# Inert gas at fixed volume: the shift of a gas–solid equilibrium

**Student:** An ampoule holds a zirconium film, iodine vapour and gaseous ZrI₄. I add argon at fixed temperature and fixed gas volume. Each partial pressure $n_iRT/V$ stays as it was, so the equilibrium stays too. What is left to derive?

**Lecturer:** Your argument uses two premises: the gas is ideal, and the chemical potential of the solid does not depend on pressure. I drop both. For dilute reacting gases and a low concentration $c$ of inert gas, the result will be

$$\Delta\ln Q_c=-c\Big[2\sum_i\nu_iB_{iI}+\sum_s\nu_sV_s\Big].\tag{1}$$

Here $i$ runs over the reacting gases, $s$ over the solids, and $I$ is the inert gas. The numbers $\nu$ are positive for products and negative for reactants. $B_{iI}$ is the second cross virial coefficient and $V_s$ the molar volume of a solid. The quotient contains gases alone:

$$Q_c=\prod_i\left(\frac{c_i}{c^\circ}\right)^{\nu_i},\qquad c_i=\frac{n_i}{V},$$

with $V$ the gas volume and $c^\circ$ a fixed standard concentration.

## The premises

**Student:** Then state what replaces my two premises.

**Lecturer:** There are four.

1. One reaction takes place, with at least one gas in it. All its solids are present in both states that we compare.
2. Each solid is pure and incompressible, and bears the pressure $P$ of the gas. Surface and strain energies are left out. The inert gas neither reacts nor dissolves in the solids.
3. The gas obeys the virial equation up to second order,

$$P=RT\Big(\sum_jc_j+\sum_{j,k}B_{jk}c_jc_k\Big),\tag{2}$$

where $j$ and $k$ run over all gases, the inert one included. The coefficients depend on temperature alone, and $B_{jk}=B_{kj}$.

4. The states with and without inert gas have the same $T$, the same $V$ and the same amounts of the reacting elements.

## The chemical potential in the gas

**Student:** Equation (2) gives a pressure. Equilibrium needs chemical potentials.

**Lecturer:** We pass through the Helmholtz energy $A$, because $P=-(\partial A/\partial V)_{T,n}$. At infinite volume the gas is ideal, so the residual part of $A$ vanishes there. Integrating the non-ideal pressure inwards from infinite volume gives

$$A^{\rm res}=\int_V^\infty RT\sum_{j,k}\frac{B_{jk}n_jn_k}{V'^2}\,dV'=\frac{RT}{V}\sum_{j,k}B_{jk}n_jn_k .$$

With the ideal part added,

$$A_{\rm gas}=\sum_jn_j\Big[\mu_j^\circ+RT\ln\frac{n_j}{Vc^\circ}-RT\Big]+\frac{RT}{V}\sum_{j,k}B_{jk}n_jn_k .$$

Here $\mu_j^\circ(T)$ is the chemical potential of the ideal gas at $c^\circ$. Differentiating with respect to $n_i$ at fixed $T$ and $V$ yields

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ}+2RT\sum_jB_{ij}c_j .\tag{3}$$

**Student:** Where does the 2 come from? I see one coefficient for each pair of gases.

**Lecturer:** The double sum visits an unlike pair twice, as $B_{iI}n_in_I$ and as $B_{Ii}n_In_i$. Both terms contain $n_i$ once, and both survive the derivative. For a like pair the 2 comes from differentiating $n_i^2$. The inert gas therefore adds $2RTB_{iI}c$ to $\mu_i$, although $c_i$ is unchanged.

## The solid enters through its volume

**Student:** At fixed volume one minimises $A$. An incompressible solid has a fixed Helmholtz energy per mole, whatever the pressure. So why should its molar volume appear?

**Lecturer:** Because reacting solid leaves room for the gas. To find the equilibrium condition, hold the total volume $V_t$ of the ampoule fixed and let the reaction advance by $d\xi$. Then

$$dn_i=\nu_i\,d\xi,\qquad dn_s=\nu_s\,d\xi,\qquad V=V_t-\sum_sn_sV_s,$$

and hence $dV=-\sum_s\nu_sV_s\,d\xi$. Let $a_s(T)$ be the Helmholtz energy per mole of solid $s$. The total changes by

$$\frac{dA}{d\xi}=\sum_i\nu_i\mu_i-P\frac{dV}{d\xi}+\sum_s\nu_sa_s
=\sum_i\nu_i\mu_i+\sum_s\nu_s\,(a_s+PV_s).$$

At the minimum this is zero:

$$\sum_i\nu_i\mu_i+\sum_s\nu_s(a_s+PV_s)=0.\tag{4}$$

The sum $a_s+PV_s$ is the chemical potential of the solid at pressure $P$.

**Student:** You held the total volume fixed here, but premise 4 fixes the gas volume. Is that consistent?

**Lecturer:** Yes. The total volume was fixed for a small test displacement about one equilibrium state. The resulting condition (4) contains the temperature, the gas concentrations and the pressure, and it holds in each equilibrium state. Premise 4 then says which two such states we compare. Their total volumes may differ by the volume of solid that has reacted.

## One equation for the quotient

**Lecturer:** Insert (3) into (4) and divide by $RT$. The terms that depend on temperature alone are collected in

$$\ln K=-\frac{1}{RT}\Big(\sum_i\nu_i\mu_i^\circ+\sum_s\nu_sa_s\Big).$$

What remains is

$$\ln Q_c+g=\ln K,\qquad
g=2\sum_i\nu_i\Big(\sum_kB_{ik}c_k+B_{iI}c\Big)+\sum_s\nu_sV_s\frac{P}{RT}.\tag{5}$$

From here on, $k$ runs over the reacting gases and the inert gas is written separately. Equation (2) then reads

$$\frac{P}{RT}=\sum_kc_k+c+\sum_{j,k}B_{jk}c_jc_k+2c\sum_kB_{kI}c_k+B_{II}c^2 ,$$

with $j$ also restricted to the reacting gases.

**Student:** Now you will read off the terms linear in $c$ and call that the shift. But the $c_k$ move as well when the equilibrium moves, and they sit inside $g$.

**Lecturer:** They do, so we include their motion. At fixed gas volume, one reaction changes all reacting concentrations through a single variable $x$, with $dc_i=\nu_i\,dx$. The quotient responds as

$$\frac{d\ln Q_c}{dx}=\sum_i\frac{\nu_i^2}{c_i}\equiv S .$$

Write $g_c$ for the derivative of $g$ with respect to $c$ at fixed $x$, and $g_x$ for that with respect to $x$ at fixed $c$. Since $K$ does not change, (5) gives

$$S\frac{dx}{dc}+g_c+g_x\frac{dx}{dc}=0 ,$$

so that

$$\frac{dx}{dc}=-\frac{g_c}{S+g_x},\qquad
\frac{d\ln Q_c}{dc}=S\frac{dx}{dc}=-\frac{g_c}{1+g_x/S}.\tag{6}$$

**Student:** And why may I drop $g_x/S$?

**Lecturer:** Because the reacting gases are dilute. Every term of $S$ is positive, so $S\ge\nu_i^2/c_i$ for each reacting gas, and $S$ grows without bound as the $c_i$ go to zero. Meanwhile $g_x$ stays finite: it is a polynomial in the concentrations. The ratio $g_x/S$ therefore tends to zero.

The other derivative is

$$g_c=2\sum_i\nu_iB_{iI}+\sum_s\nu_sV_s\Big(1+2\sum_kB_{kI}c_k+2B_{II}c\Big).$$

At $c=0$ and in the limit of dilute reacting gases, the round bracket becomes 1. Equation (6) turns into

$$\frac{d\ln Q_c}{dc}\longrightarrow-\Big[2\sum_i\nu_iB_{iI}+\sum_s\nu_sV_s\Big].$$

Multiplication by a small $c$ gives (1).

**Student:** Suppose there is a single reacting gas over its solid. Then $K$ sets its concentration, and I cannot dilute it at will.

**Lecturer:** In that case the dilute limit is one of small $K$ if the gas is a product, and of large $K$ if it is a reactant. With gases on both sides of the reaction, the dilute limit can be reached by lowering the amounts of the reacting elements. The bracket contains neither $K$ nor those amounts, so (1) has the same form either way.

**Student:** You cut the virial series after the second term. Would three-body terms change the coefficient of $c$?

**Lecturer:** No. They add terms cubic in the concentrations to $A_{\rm gas}/V$. That puts quadratic terms into $\mu_i$ and cubic terms into $P$. Differentiate these with respect to $c$ and set $c=0$: each surviving term still carries a factor $c_k$, which goes to zero in the dilute limit. Their contribution to $g_x$ stays finite and is suppressed by $S$.

## When the shift is zero

**Student:** So my textbook rule of no shift requires an ideal gas and a solid of zero molar volume?

**Lecturer:** Those two conditions are sufficient, but they are not necessary. By (1), the first-order shift vanishes if and only if

$$2\sum_i\nu_iB_{iI}=-\sum_s\nu_sV_s .\tag{7}$$

Your rule satisfies (7) with zero on both sides. A non-ideal gas over a solid of finite volume satisfies it when the two contributions cancel.

**Student:** And if the gas is ideal but the solid has volume?

**Lecturer:** Then $\Delta\ln Q_c=-c\sum_s\nu_sV_s$. For a solid that is consumed, $\nu_s<0$ and the quotient rises. The inert gas presses on the solid, raises its chemical potential by $RTcV_s$, and so favours its conversion into gas.

## Zirconium, iodine and argon

**Student:** Apply it to my ampoule.

**Lecturer:** We take a model in which I₂ and ZrI₄ are the reacting gases:

$$\mathrm{Zr(s)+2\,I_2(g)\rightleftharpoons ZrI_4(g)} .$$

Here $\nu_{\mathrm{ZrI_4}}=1$, $\nu_{\mathrm{I_2}}=-2$ and $\nu_{\mathrm{Zr}}=-1$. Equation (1) becomes

$$\Delta\ln Q_c=-c\,\big[2B_{\mathrm{ZrI_4,Ar}}-4B_{\mathrm{I_2,Ar}}-V_{\mathrm{Zr}}\big].\tag{8}$$

The whole ampoule is at 1000 K, and argon is added to a concentration of 100 mol/m³. Its ideal contribution to the pressure, $RTc$, is 831 kPa. The parameters of the model at this temperature are assumed:

| Assumed parameter | Value in cm³/mol |
|---|---|
| $B_{\mathrm{ZrI_4,Ar}}$ | 60 |
| $B_{\mathrm{I_2,Ar}}$ | 40 |
| $V_{\mathrm{Zr}}$ | 14 |

**Student:** Both cross coefficients are positive, so argon repels both gases on balance. Which side wins?

**Lecturer:** Two molecules of I₂ are replaced by one of ZrI₄, so compare $2B_{\mathrm{I_2,Ar}}$ with $B_{\mathrm{ZrI_4,Ar}}$. The first is larger here, and the gas part of the shift favours ZrI₄. It amounts to 0.00400. The solid part, $cV_{\mathrm{Zr}}$, has the same sign and amounts to 0.00140. Together,

$\Delta\ln Q_c=$ 0.00540.

The quotient rises by 0.541 percent.

**Student:** I would like to see that number without the dilute limit.

**Lecturer:** Then solve (5) with all its terms, once without argon and once with it. This needs further assumed parameters. For the pairs ZrI₄–ZrI₄, ZrI₄–I₂, I₂–I₂ and Ar–Ar we take second virial coefficients of −400, −300, −200 and 20 cm³/mol. With $c^\circ=$ 1 mol/m³ we assume $K=$ 10¹⁵. The iodine content of the gas is set by

$$c_{\mathrm{I_2}}+2c_{\mathrm{ZrI_4}}=c_t,$$

with $c_t=$ 1 mol/m³ in both states. The two solutions differ in $\ln Q_c$ by 0.00540. This deviates from the result of (8) by 0.053 percent of the shift.

**Student:** And what happens to the free iodine?

**Lecturer:** The fixed iodine content gives $dc_{\mathrm{ZrI_4}}=-\tfrac12dc_{\mathrm{I_2}}$, and therefore

$$d\ln Q_c=\frac{dc_{\mathrm{ZrI_4}}}{c_{\mathrm{ZrI_4}}}-2\frac{dc_{\mathrm{I_2}}}{c_{\mathrm{I_2}}}
=-\Big(2+\frac{c_{\mathrm{I_2}}}{2c_{\mathrm{ZrI_4}}}\Big)\,d\ln c_{\mathrm{I_2}} .$$

In this model $c_{\mathrm{I_2}}/c_{\mathrm{ZrI_4}}$ is 4.5 × 10⁻⁸, so the bracket is close to 2. The logarithm of the iodine concentration falls by half the shift of $\ln Q_c$, and the concentration itself by 0.270 percent.

**Student:** Could the argon have left the quotient unchanged to first order?

**Lecturer:** In this model, yes. Condition (7) reads $B_{\mathrm{ZrI_4,Ar}}=2B_{\mathrm{I_2,Ar}}+\tfrac12V_{\mathrm{Zr}}$. With the other two parameters kept, it is met at $B_{\mathrm{ZrI_4,Ar}}=$ 87 cm³/mol. Below that value argon raises the quotient, and above it argon lowers the quotient.

Compared with the gas part alone, the whole shift (8) is higher by the same amount $cV_{\mathrm{Zr}}$ at every $B_{\mathrm{ZrI_4,Ar}}$, so its zero moves from 80 to 87 cm³/mol. Both are plotted against $B_{\mathrm{ZrI_4,Ar}}$ for 100 mol/m³ of argon at 1000 K, with $B_{\mathrm{I_2,Ar}}$ held at 40 cm³/mol and $V_{\mathrm{Zr}}$ at 14 cm³/mol. Between the two zeros, the volume of the solid decides the sign of the shift.

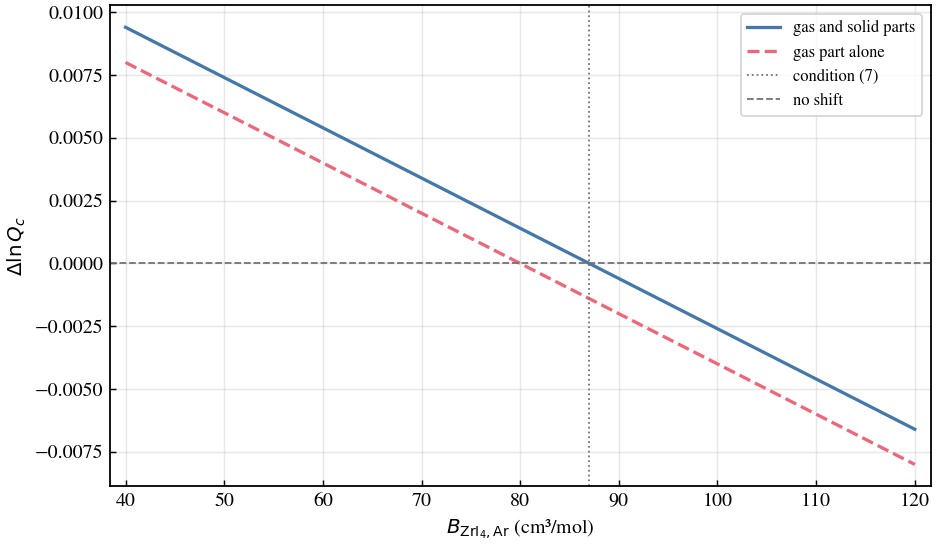

